# The Clebsch–Gordan series from characters

**On the premises.** Angular momenta are measured in units of $\hbar$. On a finite-dimensional Hilbert space, the Hermitian operators $J_x,J_y,J_z$ obey $[J_x,J_y]=iJ_z$ and its cyclic permutations. We use the ladder-operator theorem: such a space is an orthogonal direct sum of irreducible multiplets, each labelled by one of $j=0,\tfrac12,1,\dots$ and spanned by $2j+1$ states $|j\,m\rangle$ with $m=-j,-j+1,\dots,j$. A rotation through the angle $\omega$ about the unit vector $\mathbf n$ is represented by

$$U(\omega)=\exp(-i\omega\,\mathbf n\cdot\mathbf J),$$

and the *character* of the space is the trace of $U(\omega)$. The quantity to be found is the number $N_J$ of multiplets with label $J$ in the product of two multiplets $j_1$ and $j_2$.

**On why the character carries no axis.** The commutation relations make $\mathbf J$ transform as a vector. If $V$ represents a rotation that takes the $z$ axis into $\mathbf n$, then $\mathbf n\cdot\mathbf J=VJ_zV^\dagger$, and hence $U(\omega)=Ve^{-i\omega J_z}V^\dagger$. The trace is cyclic, so $V$ drops out. For a single multiplet,

$$\chi_j(\omega)=\sum_{m=-j}^{j}e^{-im\omega}=\sum_{m=-j}^{j}\cos m\omega ,\tag{1}$$

because the sines cancel between $m$ and $-m$. The character is therefore real.

To sum it, multiply by $2\sin(\omega/2)$ and use

$$2\sin\frac{\omega}{2}\,\cos m\omega=\sin\left[\left(m+\tfrac12\right)\omega\right]-\sin\left[\left(m-\tfrac12\right)\omega\right].$$

Neighbouring terms cancel, and the two end terms add to $2\sin[(j+\tfrac12)\omega]$. Thus

$$\chi_j(\omega)=\frac{\sin[(2j+1)\omega/2]}{\sin(\omega/2)} .\tag{2}$$

Where the denominator vanishes, the value is supplied by (1). In particular $\chi_j(0)=2j+1$ is the dimension of the multiplet.

**On why characters multiply.** The total angular momentum on the product space is $\mathbf J=\mathbf J_1\otimes1+1\otimes\mathbf J_2$. Its two parts commute, so it obeys the same commutation relations and its exponential factorises as $U=U_1\otimes U_2$. In the basis $|m_1,m_2\rangle$, each diagonal element of $U$ is a diagonal element of $U_1$ times one of $U_2$. The trace is then $\chi_{j_1}\chi_{j_2}$.

By the ladder-operator theorem, the same space also has a basis made of multiplets of $\mathbf J$. In that basis $U$ is block diagonal, and the traces of the blocks add. A trace does not depend on the basis, so

$$\chi_{j_1}\chi_{j_2}=\sum_J N_J\,\chi_J .\tag{3}$$

**On multiplying out the sines.** Label the two multiplets so that $j_1\ge j_2$. Write the larger character in the form (2) and the smaller in the form (1):

$$\sin\frac{\omega}{2}\;\chi_{j_1}\chi_{j_2}=\sum_{m=-j_2}^{j_2}\sin\left[\left(j_1+\tfrac12\right)\omega\right]\cos m\omega .$$

Add $\cos[(j_1+\tfrac12)\omega]\sum_m\sin m\omega$ to the right side. This sum is zero, and it completes the addition formula for the sine in each term:

$$\sin\frac{\omega}{2}\;\chi_{j_1}\chi_{j_2}=\sum_{m=-j_2}^{j_2}\sin\left[\left(j_1+m+\tfrac12\right)\omega\right].$$

Each term is the numerator of (2) for $J=j_1+m$. The ordering $j_1\ge j_2$ ensures that no such $J$ is negative, so each is an admissible label. Divide by $\sin(\omega/2)$ and extend the result to its zeros by continuity. In a form that holds for either ordering,

$$\chi_{j_1}\chi_{j_2}=\sum_{J=|j_1-j_2|}^{j_1+j_2}\chi_J ,\tag{4}$$

with $J$ advancing in unit steps.

**On why the coefficients may be compared.** Equations (3) and (4) expand one function in two ways. To equate their coefficients we need the $\chi_J$ to be linearly independent, and this follows from an orthogonality relation. Put $a=2j+1$ and $b=2j'+1$, both positive integers. The weight $\sin^2(\omega/2)$ removes the two denominators of (2) and leaves

$$\sin\frac{a\omega}{2}\sin\frac{b\omega}{2}=\frac12\left[\cos\frac{(a-b)\omega}{2}-\cos\frac{(a+b)\omega}{2}\right].$$

For an integer $k\neq0$, the integral of $\cos(k\omega/2)$ from $0$ to $2\pi$ is $(2/k)\sin k\pi=0$. For $k=0$ it is $2\pi$. Since $a+b>0$, the second cosine contributes nothing, and the first contributes when $a=b$:

$$\frac1\pi\int_0^{2\pi}\sin^2\frac{\omega}{2}\;\chi_j\,\chi_{j'}\,d\omega=\delta_{jj'} .\tag{5}$$

**On where the weight comes from.** With the Pauli matrices $\boldsymbol\sigma$, an element of SU(2) is

$$\cos\frac{\omega}{2}-i\sin\frac{\omega}{2}\;\mathbf n\cdot\boldsymbol\sigma ,\qquad 0\le\omega\le2\pi .$$

The four real numbers $\cos(\omega/2)$ and $\mathbf n\sin(\omega/2)$ locate a point on the unit three-sphere, with polar angle $\omega/2$. Multiplication by a fixed group element acts linearly on these numbers and preserves the sum of their squares, which is the determinant. It therefore preserves the surface element $\sin^2(\omega/2)\,d(\omega/2)\,d\Omega$, where $d\Omega$ is the solid-angle element of $\mathbf n$.

Integrating over $\mathbf n$ gives $4\pi$, and the whole surface measures $2\pi^2$. The normalised weight is

$$\frac{4\pi}{2\pi^2}\sin^2\frac{\omega}{2}\;\frac{d\omega}{2}=\frac1\pi\sin^2\frac{\omega}{2}\;d\omega .$$

The integral in (5) is thus the invariant average over SU(2).

**On the upper limit $2\pi$.** Equation (2) gives $\chi_j(2\pi-\omega)=(-1)^{2j}\chi_j(\omega)$, while the weight is unchanged by this reflection. The two halves of the range in (5) contribute equally if $j+j'$ is an integer, and they cancel otherwise. For $j=0$ and $j'=\tfrac12$, the first half is

$$\frac1\pi\int_0^{\pi}\sin\frac{\omega}{2}\,\sin\omega\,d\omega=\frac{4}{3\pi},$$

which is not zero. The second half is needed to make these two characters orthogonal.

**On the multiplicity.** Multiply (3) by one character and by the weight, and integrate. By (5), a single term survives:

$$N_J=\frac1\pi\int_0^{2\pi}\sin^2\frac{\omega}{2}\;\chi_{j_1}\chi_{j_2}\chi_J\,d\omega .\tag{6}$$

Now insert (4) and use (5) again. The result is $N_J=1$ if $|j_1-j_2|\le J\le j_1+j_2$ and $j_1+j_2+J$ is an integer, and $N_J=0$ otherwise. Writing $D^{(j)}$ for the multiplet $j$, we have the Clebsch–Gordan series

$$D^{(j_1)}\otimes D^{(j_2)}=\bigoplus_{J=|j_1-j_2|}^{j_1+j_2}D^{(J)} .\tag{7}$$

The projection (6) is plotted for $j_1=2$ and $j_2=\tfrac32$ with its upper limit replaced by a variable $\omega_{\max}$, so that each curve ends at $N_J$ when $\omega_{\max}=2\pi$. The allowed labels $J=\tfrac12$ and $J=\tfrac72$ reach 1, while $J=\tfrac92$, which exceeds $j_1+j_2$, oscillates and ends at 0. For $J=2$, which lies within the bounds but leaves $j_1+j_2+J$ a half-integer, the contribution gathered up to $\pi$ is cancelled by the second half of the range.

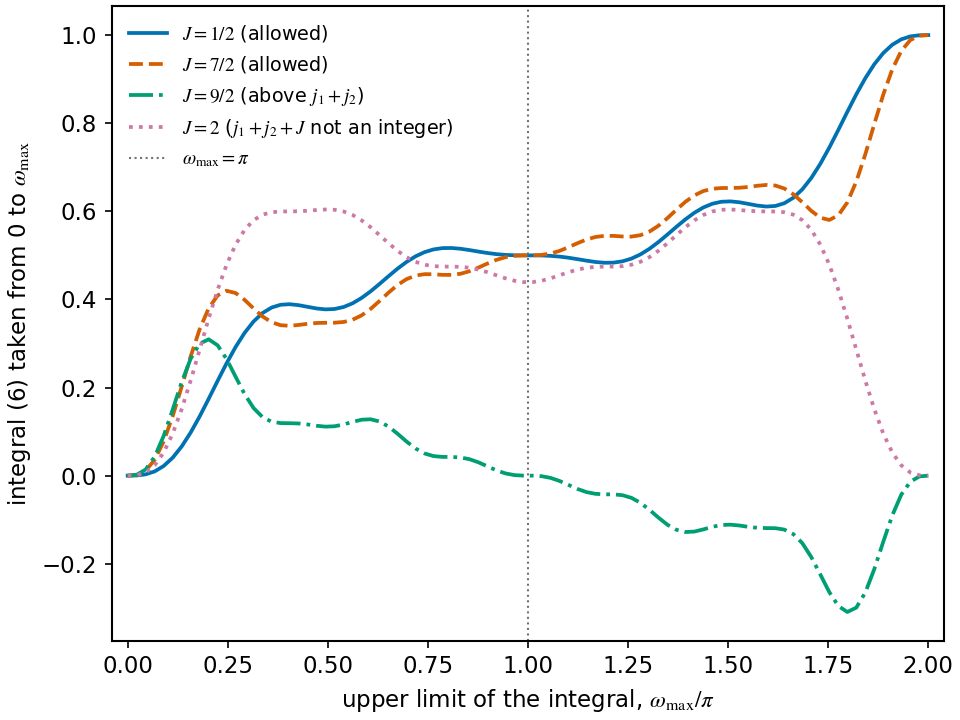

**On what multiplicity one settles.** Since an allowed $J$ occurs once, its normalised state with $M=J$ is fixed up to a phase, and lowering fixes the remaining states. The Clebsch–Gordan coefficients $\langle j_1m_1\,j_2m_2|JM\rangle$ are therefore determined up to one phase for each $J$.

Because $\chi_0=1$, the integral (6) also counts the rotationally invariant states in the triple product of $j_1$, $j_2$ and $J$. When it equals 1, there is one normalised invariant, up to a phase, and its components define the 3j symbols. The integrand is symmetric in the three labels, so the condition for this invariant to exist is symmetric in them too.

**On the doubled angle.** Let $j_1=j_2=j$, and define the exchange operator by $P|m,m'\rangle=|m',m\rangle$. It satisfies $P^2=1$ and commutes with the total $\mathbf J$. The projectors $(1\pm P)/2$ therefore select a symmetric and an antisymmetric subspace, each a sum of multiplets. With $U$ now the rotation matrix of one factor,

$$\operatorname{Tr}[P\,(U\otimes U)]=\sum_{m,m'}U_{m'm}U_{mm'}=\operatorname{Tr}U^2 .$$

Two equal rotations about one axis give $U(\omega)^2=U(2\omega)$. The characters of the two subspaces are consequently

$$\chi^{\pm}(\omega)=\tfrac12\left[\chi_j(\omega)^2\pm\chi_j(2\omega)\right].\tag{8}$$

This argument did not use irreducibility, so (8) also holds with $\chi_j$ replaced by the character of a sum of multiplets.

**On the alternating sign.** The term with the doubled angle has the expansion

$$\chi_j(2\omega)=\sum_{J=0}^{2j}(-1)^{2j-J}\chi_J(\omega).\tag{9}$$

To prove it, expand the right side with (1). The exponential $e^{-iM\omega}$ occurs once in each $\chi_J$ with $J\ge|M|$. Its coefficient is a sum of $2j-|M|+1$ alternating signs, starting with $+1$ at $J=2j$. This sum is 1 if $2j-|M|$ is even and 0 if it is odd. The surviving values are $M=-2j,-2j+2,\dots,2j$, that is, $M=2m$. Their exponentials add up to $\chi_j(2\omega)$, as claimed.

Insert (4) and (9) into (8) and project with (5). For integer $J$ from $0$ to $2j$,

$$N_J^{\pm}=\frac1\pi\int_0^{2\pi}\sin^2\frac{\omega}{2}\;\chi^{\pm}\chi_J\,d\omega=\frac{1\pm(-1)^{2j-J}}{2}.\tag{10}$$

The multiplet $J$ is symmetric when $2j-J$ is even and antisymmetric when it is odd. In components,

$$\langle jm'\,jm|JM\rangle=(-1)^{2j-J}\langle jm\,jm'|JM\rangle .$$

Both sides are components of the same state, so this relation is independent of the phase chosen for the multiplet.

**On the terms of Ti²⁺ in the configuration 3d².** Take two electrons with $l=2$ and spin $\tfrac12$, sharing one radial function, outside closed subshells. A closed subshell has a single antisymmetric state. Its orbital and spin angular momenta are then zero, and it multiplies the characters by 1. A *term* $^{2S+1}L$ is the set of $(2L+1)(2S+1)$ states with total orbital angular momentum $L$ and total spin $S$.

Exchanging the electrons exchanges both their orbital and their spin labels. By (10), this gives the sign $(-1)^{4-L}(-1)^{1-S}$. The Pauli principle requires the sign to be $-1$, so $L+S$ must be even. Symmetric orbital multiplets go with $S=0$, and antisymmetric ones with $S=1$.

With $\chi_2(\omega)=1+2\cos\omega+2\cos2\omega$, numerical integration of (6) and (10) gives:

| $L$ | $N_L$ | $N_L^+$ | $N_L^-$ | Term | States |
|---|---|---|---|---|---|
| 0 | 1 | 1 | 0 | $^1S$ | 1 |
| 1 | 1 | 0 | 1 | $^3P$ | 9 |
| 2 | 1 | 1 | 0 | $^1D$ | 5 |
| 3 | 1 | 0 | 1 | $^3F$ | 21 |
| 4 | 1 | 1 | 0 | $^1G$ | 9 |

The five terms contain 45 states, which equals the number of ways to choose two of the 10 spin orbitals of the 3d subshell.

Coupling $L$ and $S$ to a total $J$ by (7) resolves the terms into the levels $^1S_0$, $^3P_{0,1,2}$, $^1D_2$, $^3F_{2,3,4}$ and $^1G_4$. These levels can also be counted without passing through $L$ and $S$. When orbit and spin are rotated together, one electron has the character $\chi_e=\chi_2\chi_{1/2}$. By (8) and (5), the number of antisymmetric two-electron multiplets with total $J$ is

$$n_J=\frac1{2\pi}\int_0^{2\pi}\sin^2\frac{\omega}{2}\left[\chi_e(\omega)^2-\chi_e(2\omega)\right]\chi_J(\omega)\,d\omega .$$

For $J=0,1,2,3,4$ this integral gives 2, 1, 3, 1 and 2, in agreement with the list of levels. The configuration has 9 levels, and their dimensions $2J+1$ add up to the same 45 states.